# Crossed-polariser reflectance of a line grating: a sign slip and its repair

At normal incidence the reflected beam travels opposite to the incident one, so a pair of transverse axes that is right-handed with one beam is left-handed with the other. The attempt on this page overlooks that, and **its answer, Eq. (2), is wrong**. The correct result is Eq. (5).

## Premises and conventions

- A plane wave of wavelength $\lambda$ and time dependence $e^{-i\omega t}$ arrives from vacuum along $+z$, which points into the sample. The lines run along $y$ and repeat along $x$ with pitch $\Lambda$.
- The materials are linear, isotropic and non-magnetic. The profile is unchanged by the mirror operation $x\to-x$.
- The grating is zero-order: $\Lambda<\lambda$, so all reflected orders other than the specular one are evanescent.
- The polariser and analyser are ideal. With the lines at azimuth $\varphi$ to the polariser, their transmission axes are

$$\hat{\mathbf e}=\hat{\mathbf x}\sin\varphi+\hat{\mathbf y}\cos\varphi,\qquad \hat{\mathbf a}=\hat{\mathbf x}\cos\varphi-\hat{\mathbf y}\sin\varphi .$$

- The crossed reflectance $R_\perp$ is the power passing the analyser divided by the power incident on the sample.
- Each beam, with direction $\hat{\mathbf k}$, carries its own right-handed triad $(\hat{\mathbf p},\hat{\mathbf s},\hat{\mathbf k})$, where $\hat{\mathbf s}=\hat{\mathbf y}$ and $\hat{\mathbf p}=\hat{\mathbf s}\times\hat{\mathbf k}$. The coefficients $r_p$ and $r_s$ are ratios of reflected to incident electric field components, each taken in the triad of its own beam.

A plane wave polarised along $y$ is even under the mirror operation, and one polarised along $x$ is odd. A symmetric grating preserves this parity, so it converts neither wave into the other. Its Jones matrix in $(p,s)$ components is therefore diagonal:

$$J_{\rm beam}=\begin{pmatrix}r_p&0\\0&r_s\end{pmatrix}.\tag{1}$$

## The attempt (wrong)

**Step 1.** For the incident beam $\hat{\mathbf p}=\hat{\mathbf x}$, so a unit field along the polariser has $(p,s)$ components $(\sin\varphi,\ \cos\varphi)$.

**Step 2.** By Eq. (1), the reflected field has components $(r_p\sin\varphi,\ r_s\cos\varphi)$.

**Step 3.** The analyser is perpendicular to the polariser, so its components are $(\cos\varphi,\ -\sin\varphi)$.

**Step 4.** Projecting the reflected field on the analyser gives the amplitude $(r_p-r_s)\sin\varphi\cos\varphi$. Its squared modulus is

$$R_{\rm wrong}=\tfrac14\,|r_s-r_p|^2\sin^2 2\varphi .\qquad\textbf{(wrong)}\tag{2}$$

## The symptom

Apply Eq. (2) to a sample without lines: an isotropic half-space of refractive index $n$.

For the $s$ wave, continuity of $E_y$ and $H_x$ gives $1+r_s=t$ and $1-r_s=nt$, where $t$ is the transmitted electric amplitude.

For the $p$ wave, the magnetic field points along $\hat{\mathbf k}\times\hat{\mathbf p}=\hat{\mathbf y}$ in both beams, so $r_p$ is also the ratio of the $H_y$ amplitudes. Continuity of $H_y$ and $E_x$ gives $1+r_p=t'$ and $1-r_p=t'/n$, where $t'$ is the transmitted magnetic amplitude. Solving both pairs,

$$r_s=\frac{1-n}{1+n},\qquad r_p=\frac{n-1}{n+1}=-r_s .$$

Equation (2) then predicts $R_{\rm wrong}=|r_s|^2\sin^2 2\varphi$. This is impossible: turning an isotropic sample about its normal changes nothing, so the signal cannot depend on $\varphi$. At $\varphi=\pi/4$ the formula even sends all the light reflected by a plain mirror through the crossed analyser.

A check of the total reflected power would miss the fault. That power, $|r_p|^2\sin^2\varphi+|r_s|^2\cos^2\varphi$, does not contain the relative sign of the two coefficients.

## The faulty line

The fault is in **Step 3**. It writes the analyser in the triad of the incident beam, while the field of Step 2 is written in the triad of the reflected beam. For the reflected beam $\hat{\mathbf k}=-\hat{\mathbf z}$, so $(\hat{\mathbf x},\hat{\mathbf y},\hat{\mathbf k})$ is left-handed, and the right-handed triad has

$$\hat{\mathbf p}=\hat{\mathbf y}\times(-\hat{\mathbf z})=-\hat{\mathbf x}.$$

Read in this triad, the components of Step 3 describe the direction

$$\hat{\mathbf a}'=-\hat{\mathbf x}\cos\varphi-\hat{\mathbf y}\sin\varphi,\qquad \hat{\mathbf a}'\cdot\hat{\mathbf e}=-\sin2\varphi .$$

This is the mirror image of the intended analyser. At $\varphi=\pi/4$ it lies along the same line as the polariser, so the attempt has calculated the signal for *parallel* polarisers there.

## The mended derivation

Describe both beams on the fixed axes $x$ and $y$. Define $r_{\rm TE}$ as the ratio of reflected to incident $E_y$ (field along the lines), and $r_{\rm TM}$ as the same ratio for $E_x$ (field across the lines), both at the top of the grating. Since $\hat{\mathbf p}$ reverses on reflection and $\hat{\mathbf s}$ does not,

$$r_{\rm TE}=r_s,\qquad r_{\rm TM}=-r_p .\tag{3}$$

The reflected field is

$$\mathbf E_r=\hat{\mathbf x}\,r_{\rm TM}\sin\varphi+\hat{\mathbf y}\,r_{\rm TE}\cos\varphi ,$$

and its projection on the analyser is

$$\hat{\mathbf a}\cdot\mathbf E_r=(r_{\rm TM}-r_{\rm TE})\sin\varphi\cos\varphi .\tag{4}$$

Both beams travel in vacuum, so the power ratio is the squared modulus of this amplitude:

$$\boxed{R_\perp=\tfrac14\,|r_{\rm TE}-r_{\rm TM}|^2\sin^2 2\varphi}\tag{5}$$

The beam triads give the same answer when used consistently. In the reflected triad the analyser has components $(-\cos\varphi,\ -\sin\varphi)$, and the projection becomes $-(r_p+r_s)\sin\varphi\cos\varphi$. By Eq. (3), this equals Eq. (4).

Under the premises above, Eq. (5) has three consequences:

- The signal vanishes when the lines are parallel or perpendicular to the polariser.
- It is greatest at $\varphi=\pi/4$, that is, at 45°.
- It vanishes at every azimuth for an isotropic film. A quarter turn about $z$ leaves such a film unchanged and exchanges the two polarisations, so $r_{\rm TE}=r_{\rm TM}$.

## The size of the error

### For any grating that meets the premises

Inserting Eq. (3) into Eq. (2) shows that the slip replaces the difference of the coefficients by their sum:

$$R_{\rm wrong}=\tfrac14\,|r_{\rm TE}+r_{\rm TM}|^2\sin^2 2\varphi .$$

Subtracting Eq. (5) gives

$$R_{\rm wrong}-R_\perp=\operatorname{Re}\!\left(r_{\rm TE}\,r_{\rm TM}^*\right)\sin^2 2\varphi .\tag{6}$$

The wrong formula overestimates the signal when the phases of the two coefficients differ by less than $\pi/2$. Both formulas have the same dependence on $\varphi$, so the shape of an azimuth scan of the grating cannot tell them apart.

### For a model of copper damascene lines

Take a pitch of 80 nm and a wavelength of 633 nm. We represent the copper level by rectangular lines of a model metal, embedded flush with the surface of a semi-infinite dielectric. The following parameters are assumed, so the results belong to the model and are not data for copper.

| Assumed parameter | Value |
|---|---|
| Metal fraction $f$ of the pitch | 0.5 |
| Line height $d$ | 100 nm |
| Metal permittivity $\varepsilon_m$, real part | −12 |
| Metal permittivity $\varepsilon_m$, imaginary part | 1 |
| Dielectric index $n_d$ | 1.5 |

Here $n_d\Lambda/\lambda=$ 0.190, which is below one, so the higher orders are evanescent in the dielectric as well.

As a further premise, the model treats the grating layer quasi-statically, with fields uniform across each line and each space. The component $E_y$ is tangential to the sidewalls and continuous, so averaging $D_y$ gives the TE permittivity. The component $D_x$ is normal to them and continuous, so averaging $E_x$ gives the TM permittivity:

$$\varepsilon_{\rm TE}=f\varepsilon_m+(1-f)n_d^2,\qquad \frac1{\varepsilon_{\rm TM}}=\frac f{\varepsilon_m}+\frac{1-f}{n_d^2}.$$

Each polarisation $j$ then sees a film of index $n_j=\sqrt{\varepsilon_j}$, with $\operatorname{Im}n_j\ge0$. Summing the multiple reflections on the fixed axes gives

$$r_j=\frac{\rho_j+\sigma_jP_j}{1+\rho_j\sigma_jP_j},\qquad \rho_j=\frac{1-n_j}{1+n_j},\qquad \sigma_j=\frac{n_j-n_d}{n_j+n_d},\qquad P_j=e^{4\pi i n_jd/\lambda}.$$

| Polarisation | $\operatorname{Re}\varepsilon_j$ | $\operatorname{Im}\varepsilon_j$ | $\operatorname{Re}r_j$ | $\operatorname{Im}r_j$ |
|---|---|---|---|---|
| TE | -4.875 | 0.500 | -0.624 | -0.710 |
| TM | 5.528 | 0.105 | -0.423 | -0.179 |

The phases of the two coefficients differ by 25.8°, so Eq. (6) predicts an overestimate. The next table compares the formulas at $\varphi=\pi/4$, including the two unpatterned limits of the same model.

| Model sample | Correct, Eq. (5) | Wrong, Eq. (2) |
|---|---|---|
| Bare dielectric, $f=0$ | 0 | 0.0400 |
| Line grating | 0.0806 | 0.472 |
| Blanket metal film, $f=1$ | 0 | 0.955 |

For the grating, the slip adds 0.391 to the reflectance, which is more than the true signal itself. The wrong value is 5.85 times the correct one, and this factor is the same at every azimuth where the signal is non-zero. The slip also reverses the contrast: it makes the blanket metal film brighter than the grating, whereas between crossed polarisers the film is dark and the grating is bright.

The plot below shows the azimuth scans given by the correct Eq. (5) and the wrong Eq. (2) for the model grating ($f=$ 0.5) and the blanket metal film, both with $d=$ 100 nm and $\lambda=$ 633 nm. The two grating curves share the shape $\sin^2 2\varphi$ and differ only in height. The film exposes the slip: its true signal is zero at every azimuth, yet Eq. (2) gives it the tallest curve, peaking at 0.955.

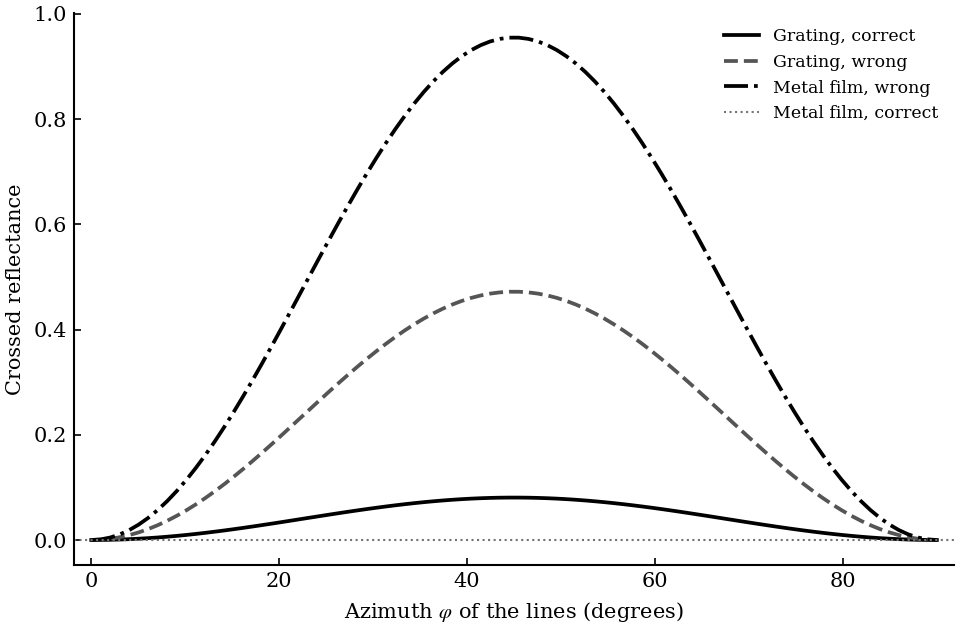

